Buckling threshold of a surface dimer in the two-orbital model

A symmetric dimer on a clean Ge(100) surface is modelled by two dangling-bond orbitals, one on atom A and one on atom B. Three energies compete: π coupling favours a flat dimer, a level splitting favours a tilted one, and elasticity resists the tilt. The aim is to find when the dimer buckles, how far apart its two levels then lie, and what it costs to flip the tilt.

THE MODEL

The orbitals are orthonormal and hold two electrons of opposite spin, which do not interact with each other. The tilt θ is in radians and is zero for the flat dimer. Its sign is chosen so that θ > 0 raises the level of A by λθ and lowers the level of B by λθ. The π coupling enters as the matrix element −t. In the basis (A, B) the one-electron Hamiltonian is

H(θ) = [[λθ, −t], [−t, −λθ]], with t, λ, K > 0.

The elastic energy is Kθ²/2. Since θ is a pure number, t, λ and K are all energies. One combination will keep returning:

S = 2λ²/K.

The claims to be derived are these:

• The dimer buckles when S > t and stays flat when S ≤ t.
• In the buckled state the gap between the two orbital levels is 2S.
• The barrier for flipping from one tilt to the opposite one, through the flat state, is (S − t)²/S.

Pause and predict: once the dimer has buckled, does a weaker π coupling shrink the level gap? Write down your answer before going on.

FIRST DERIVATION: SOLVE THE ELECTRONS, THEN MOVE THE ATOMS

Step 1. Find the levels at fixed tilt. The characteristic equation of H is ε² − λ²θ² − t² = 0, so the levels are

ε = ±D, with D(θ) = √(t² + λ²θ²).

Pause and predict: which total energy follows when both electrons sit in the lower level?

Each electron contributes −D, and the elastic energy is added once:

E(θ) = −2D(θ) + Kθ²/2.

Step 2. Differentiate. Because dD/dθ = λ²θ/D,

dE/dθ = Kθ − 2λ²θ/D = Kθ(1 − S/D).

Pause and predict: where can this slope vanish?

It vanishes at θ = 0, and also wherever D = S. Since D ≥ t, with equality at θ = 0, there are two cases.

Case S ≤ t. For every θ ≠ 0, D > t ≥ S, so the bracket is positive and the slope has the sign of θ. The energy rises on both sides of θ = 0, and the flat dimer is the minimum.

Case S > t. The condition D = S has two solutions, θ = ±θ₀, with

λθ₀ = √(S² − t²).

For 0 < |θ| < θ₀ the bracket is negative, so the energy falls on leaving the flat state. Beyond θ₀ it rises. The points ±θ₀ are therefore minima, and θ = 0 is the maximum between them. The curvature at the flat state tells the same story: it equals K(1 − S/t), which is negative when S > t.

Step 3. Read off the gap. The levels are ±D, and D = S at the minimum. The gap is 2S.

Step 4. Compute the barrier. First express the elastic energy at θ₀ through S and t. From K = 2λ²/S,

Kθ₀²/2 = λ²θ₀²/S = (S² − t²)/S = S − t²/S.

Hence

E(θ₀) = −2S + S − t²/S = −S − t²/S.

Pause and predict: what is the energy of the flat state, and what is the difference?

At θ = 0 the energy is −2t. The barrier is

E(0) − E(θ₀) = S − 2t + t²/S = (S − t)²/S.

This completes the first derivation.

SECOND DERIVATION: RELAX THE ATOMS, THEN CHOOSE THE CHARGE

This route reverses the order and finds the minimum by completing squares. It needs neither the eigenvalue formula nor a derivative.

Step 1. Describe the electrons by their charge imbalance. Put both electrons in one normalised orbital with amplitudes a on A and b on B, and define

p = |b|² − |a|², with −1 ≤ p ≤ 1.

The level shifts contribute −2λθp for two electrons. The coupling contributes −4t Re(a*b). At given p this is lowest when a and b have the same phase. Then 2|a||b| = √(1 − p²), and the coupling energy is −2t√(1 − p²). The total is

F(θ, p) = −2t√(1 − p²) − 2λθp + Kθ²/2.

Pause and predict: if the charge imbalance p is held fixed, which tilt does the dimer take?

Step 2. Complete the square in θ:

−2λθp + Kθ²/2 = (K/2)(θ − 2λp/K)² − Sp².

The square vanishes at θ = 2λp/K, which is the same as λθ = Sp. The relaxed energy is

W(p) = −2t√(1 − p²) − Sp².

At the relaxed tilt the level shifts contribute −2λθp = −2Sp² and the elastic energy contributes Kθ²/2 = +Sp². Their sum is the term −Sp², which favours moving charge from one atom to the other.

Step 3. Complete a second square. Let u = √(1 − p²), so that 0 ≤ u ≤ 1 and p² = 1 − u². Then

W = −2tu − S(1 − u²) = S(u − t/S)² − S − t²/S.

Pause and predict: can the square always be made zero?

It can if t/S lies in the allowed range of u. For S > t the minimum is at u = t/S < 1. This means p = ±p₀ with

p₀ = √(1 − t²/S²),

and the dimer is buckled. For S ≤ t the value t/S is at least 1, so the square is smallest at the end point u = 1. There p = 0 and θ = 0, and the dimer is flat. The threshold is again S = t.

Step 4. Find the barrier. To reverse the charge imbalance continuously, the dimer must pass p = 0, where the lowest available energy is W = −2t. Along the relaxed path u rises from t/S to 1, and W rises with it, so −2t is the highest energy on that path. The lowest possible barrier is the value of the square at u = 1:

S(1 − t/S)² = (S − t)²/S.

Step 5. Find the gap. At the joint minimum the orbital has the lowest energy possible for the tilt θ₀, so by the variational theorem it is the lower eigenstate of H(θ₀). The energy of its two electrons, without the elastic part, is

−2tu − 2λθp = −2t²/S − 2S(1 − t²/S²) = −2S.

One electron therefore has energy −S. The diagonal elements of H sum to zero, so the two levels also sum to zero, and the upper level is +S. The gap is 2S.

WHAT EACH ROUTE ASSUMES

Both routes share the premises of the model: two orthonormal orbitals, two non-interacting electrons of opposite spin, a coupling t that does not depend on θ, level shifts linear in θ, and a quadratic elastic energy. Both treat θ as a classical coordinate, so the barrier is a difference of potential energies.

The first route assumes that the electrons are in their ground state at every tilt along the flip. Its level formula ±D does not involve the elastic energy. With another elastic energy U(θ), the levels would stand and the condition for a stationary tilt would become dU/dθ = 2λ²θ/D.

The second route assumes that both electrons share one spatial orbital and that the tilt is relaxed at every charge imbalance along the flip. It uses the quadratic elastic energy earlier, because that form produces the term −Sp². The two paths differ between their end points, but both pass through the same flat state and the same buckled minima.

NUMBERS FOR A MODEL Ge(100) DIMER

Take assumed values λ = 1.2 eV and K = 6 eV. Compare an assumed weaker coupling t = 0.25 eV with an assumed stronger one, t = 0.35 eV. The results belong to this model, not to a measured surface.

The combination S is 0.480 eV. It exceeds both couplings, so both model dimers buckle.

Pause and predict: which of the two has the larger gap, and which has the larger barrier?

The gap is 2S = 0.960 eV for both. The barriers differ:

• Weaker coupling: 110 meV.
• Stronger coupling: 35.2 meV.

This settles the opening question. In the buckled state a weaker coupling leaves the gap unchanged, because the larger tilt makes up for the lost coupling: t² + λ²θ₀² stays equal to S². The barrier grows, since its derivative with respect to t is −2(S − t)/S, which is negative for S > t.

The level gap stays at 2S until the coupling reaches t = S, while the flip barrier falls to zero there; beyond this point the dimer is flat and the gap grows as 2t. Both energies are plotted against t at the minimum-energy tilt, with λ = 1.2 eV and K = 6 eV held fixed.

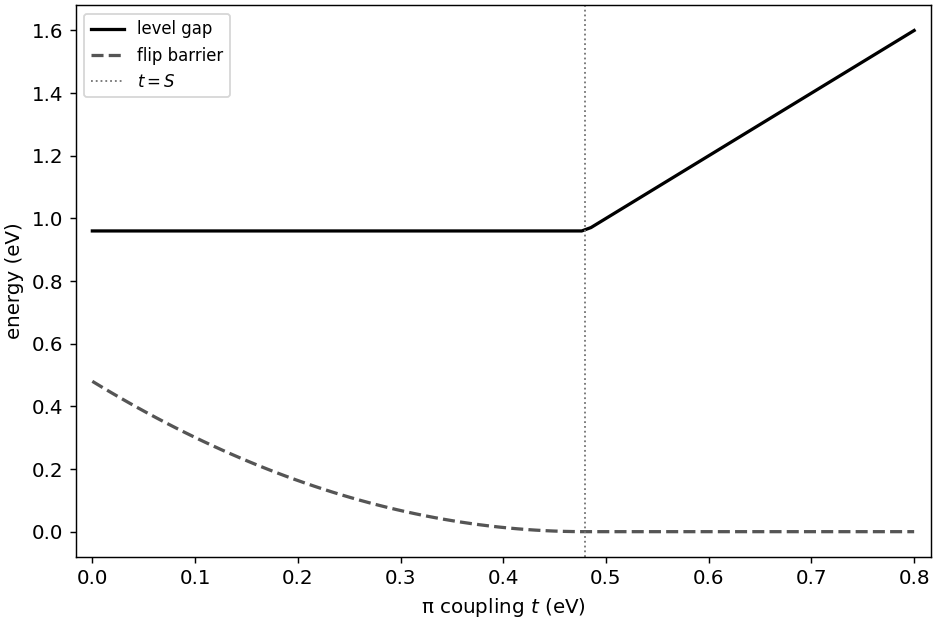

For the weaker coupling the tilt is θ₀ = 0.341 rad, or 19.6°. Atom B holds 2p₀ = 1.71 more electrons than atom A at positive tilt.

Last check: keep λ and the weaker t, and stiffen the dimer. At which K does it become flat?

Set S = t. This gives K = 2λ²/t = 11.5 eV, and for any K at or above this value the model dimer is flat.